## Finding the pore-closure limit from partly converted pellets

A dry bed of porous magnesium oxide removes hydrogen fluoride from an exhaust stream by

$$\mathrm{MgO(s)+2\,HF(g)\rightarrow MgF_2(s)+H_2O(g)}.$$

**Problem.** Six pellets from one batch are taken from the bed at different stages. Each has a known relative mass gain $w$, referred to its initial oxide mass, and a porosity $\varepsilon$, the void volume divided by the outer volume. The readings below are made up for this exercise and rounded as data are.

| Pellet | $w$ | $\varepsilon$ |
|---|---|---|
| 1 | 0.05 | 0.309 |
| 2 | 0.10 | 0.260 |
| 3 | 0.15 | 0.215 |
| 4 | 0.20 | 0.177 |
| 5 | 0.25 | 0.130 |
| 6 | 0.30 | 0.084 |

The errors are independent, with zero mean and standard deviations $\sigma_w=$ 0.002 and $\sigma_\varepsilon=$ 0.004. Find the initial porosity $\varepsilon_0$, the solid volume ratio $Z$ and the conversion at which the pores close.

### Model

Let $X$ be the converted fraction of the oxide, and let $Z$ be the volume of fluoride formed per volume of oxide consumed. The premises are:

- The pellets share $\varepsilon_0$ and $Z>1$, and each keeps its outer volume $V$.
- Conversion is uniform through the pellet, and the water leaves as vapour.
- The gas reaches the remaining oxide until the void volume vanishes, and then the reaction stops.

The solid volume is $(1-\varepsilon_0)V$ at the start and $(1-\varepsilon_0)V\,(1-X+ZX)$ at conversion $X$. Hence

$$\varepsilon(X)=\varepsilon_0-sX,\qquad s=(1-\varepsilon_0)(Z-1).$$

Setting $\varepsilon=0$ gives $X_*=\varepsilon_0/s$. Since $X$ cannot exceed 1,

$$X_{\max}=\min\!\left[1,\ \frac{\varepsilon_0}{(1-\varepsilon_0)(Z-1)}\right].$$

### From readings to parameters

One mole of oxide gains two moles of F and loses one of O, so

$$w=gX,\qquad g=\frac{2M_\mathrm{F}-M_\mathrm{O}}{M_\mathrm{Mg}+M_\mathrm{O}}.$$

With atomic masses of 24.305 amu (Mg), 15.999 amu (O) and 18.998 amu (F), $g=$ 0.5458. The conversions $X_i=w_i/g$ run from 0.0916 to 0.550.

Write $\bar X$ and $\bar\varepsilon$ for the means over the $n=6$ pellets, and $S=\sum_i(X_i-\bar X)^2$. Minimising $\sum_i(\varepsilon_i-\varepsilon_0+sX_i)^2$ with respect to $\varepsilon_0$ and $s$ gives

$$s=-\frac{1}{S}\sum_i (X_i-\bar X)\,\varepsilon_i,\qquad \varepsilon_0=\bar\varepsilon+s\bar X .$$

The readings yield $s=$ 0.484 and $\varepsilon_0=$ 0.351. The remaining quantities follow:

$$Z=1+\frac{s}{1-\varepsilon_0}=1.75,\qquad X_*=\frac{\varepsilon_0}{s}=0.725.$$

### How the errors carry through

Suppose a recorded conversion is too large by $\delta_i$. The true porosity, expressed through the recorded conversion $X_i$, is $\varepsilon_0-s(X_i-\delta_i)=\varepsilon_0-sX_i+s\delta_i$. To first order, the error therefore acts as a porosity error $s\delta_i$. With $\sigma_X=\sigma_w/g$, the combined variance per pellet is

$$\sigma^2=\sigma_\varepsilon^2+s^2\sigma_w^2/g^2,$$

which gives $\sigma=$ 0.00438.

Because $\sum_i(X_i-\bar X)=0$, the errors of $\bar\varepsilon$ and $s$ are uncorrelated. Their variances are $\sigma^2/n$ and $\sigma^2/S$. From $\varepsilon_0=\bar\varepsilon+s\bar X$,

$$\sigma_{\varepsilon_0}^2=\sigma^2\left(\frac1n+\frac{\bar X^2}{S}\right),\qquad \operatorname{Cov}(\varepsilon_0,s)=\frac{\sigma^2\bar X}{S}.$$

For the closure point, write $X_*=\bar X+\bar\varepsilon/s$ with $\bar X$ held fixed, since the conversion errors are already in $\sigma$. Then $\delta X_*=\delta\bar\varepsilon/s-(\bar\varepsilon/s^2)\,\delta s$, and $\bar\varepsilon/s=X_*-\bar X$, so

$$\sigma_{X_*}^2=\frac{\sigma^2}{s^2}\left[\frac1n+\frac{(X_*-\bar X)^2}{S}\right].$$

The second term grows with the distance of the extrapolation from the mean conversion.

For the volume ratio, differentiating $Z$ and inserting $\delta\varepsilon_0=\delta\bar\varepsilon+\bar X\,\delta s$ gives

$$\delta Z=\frac{(1-\bar\varepsilon)\,\delta s+s\,\delta\bar\varepsilon}{(1-\varepsilon_0)^2},\qquad
\sigma_Z^2=\frac{\sigma^2}{(1-\varepsilon_0)^4}\left[\frac{(1-\bar\varepsilon)^2}{S}+\frac{s^2}{n}\right].$$

### Result

| Quantity | Value | Standard error |
|---|---|---|
| $\varepsilon_0$ | 0.351 | 0.004 |
| $Z$ | 1.746 | 0.022 |
| $X_*$ | 0.725 | 0.010 |

The value of $X_*$ lies more than three standard errors below 1, so the minimum selects pore closure: $X_{\max}=X_*$. A fraction 0.275 of the oxide remains unconverted.

The fitted line reaches zero porosity at $X_*=$ 0.725, beyond the last reading at $X=$ 0.550. The plot shows the porosities of the six pellets against their conversions, with the line $\varepsilon_0-sX$ for the fitted values $\varepsilon_0=$ 0.351 and $s=$ 0.484. Its continuation below zero has no physical meaning, since the reaction stops at $X_*$.

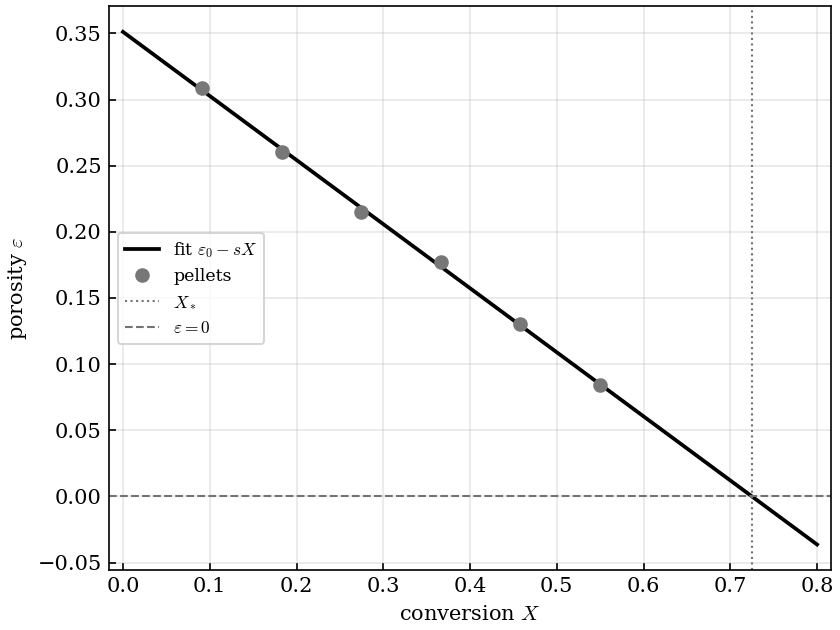

The covariance matters here. Treating $\varepsilon_0$ and $s$ as independent would give a standard error of 0.019 for $X_*$, instead of 0.010. Their errors are positively correlated and partly cancel in the ratio $\varepsilon_0/s$.

The inferred $Z$ also fixes the initial porosity needed for full conversion. Setting $X_*=1$ gives $\varepsilon_0=(1-\varepsilon_0)(Z-1)$, hence

$$\varepsilon_{\mathrm{full}}=1-\frac1Z,\qquad \sigma_{\mathrm{full}}=\frac{\sigma_Z}{Z^2}.$$

For these readings $\varepsilon_{\mathrm{full}}=$ 0.427 with a standard error of 0.007. Under the same premises, a pellet with at least this initial porosity can convert completely before its pores close.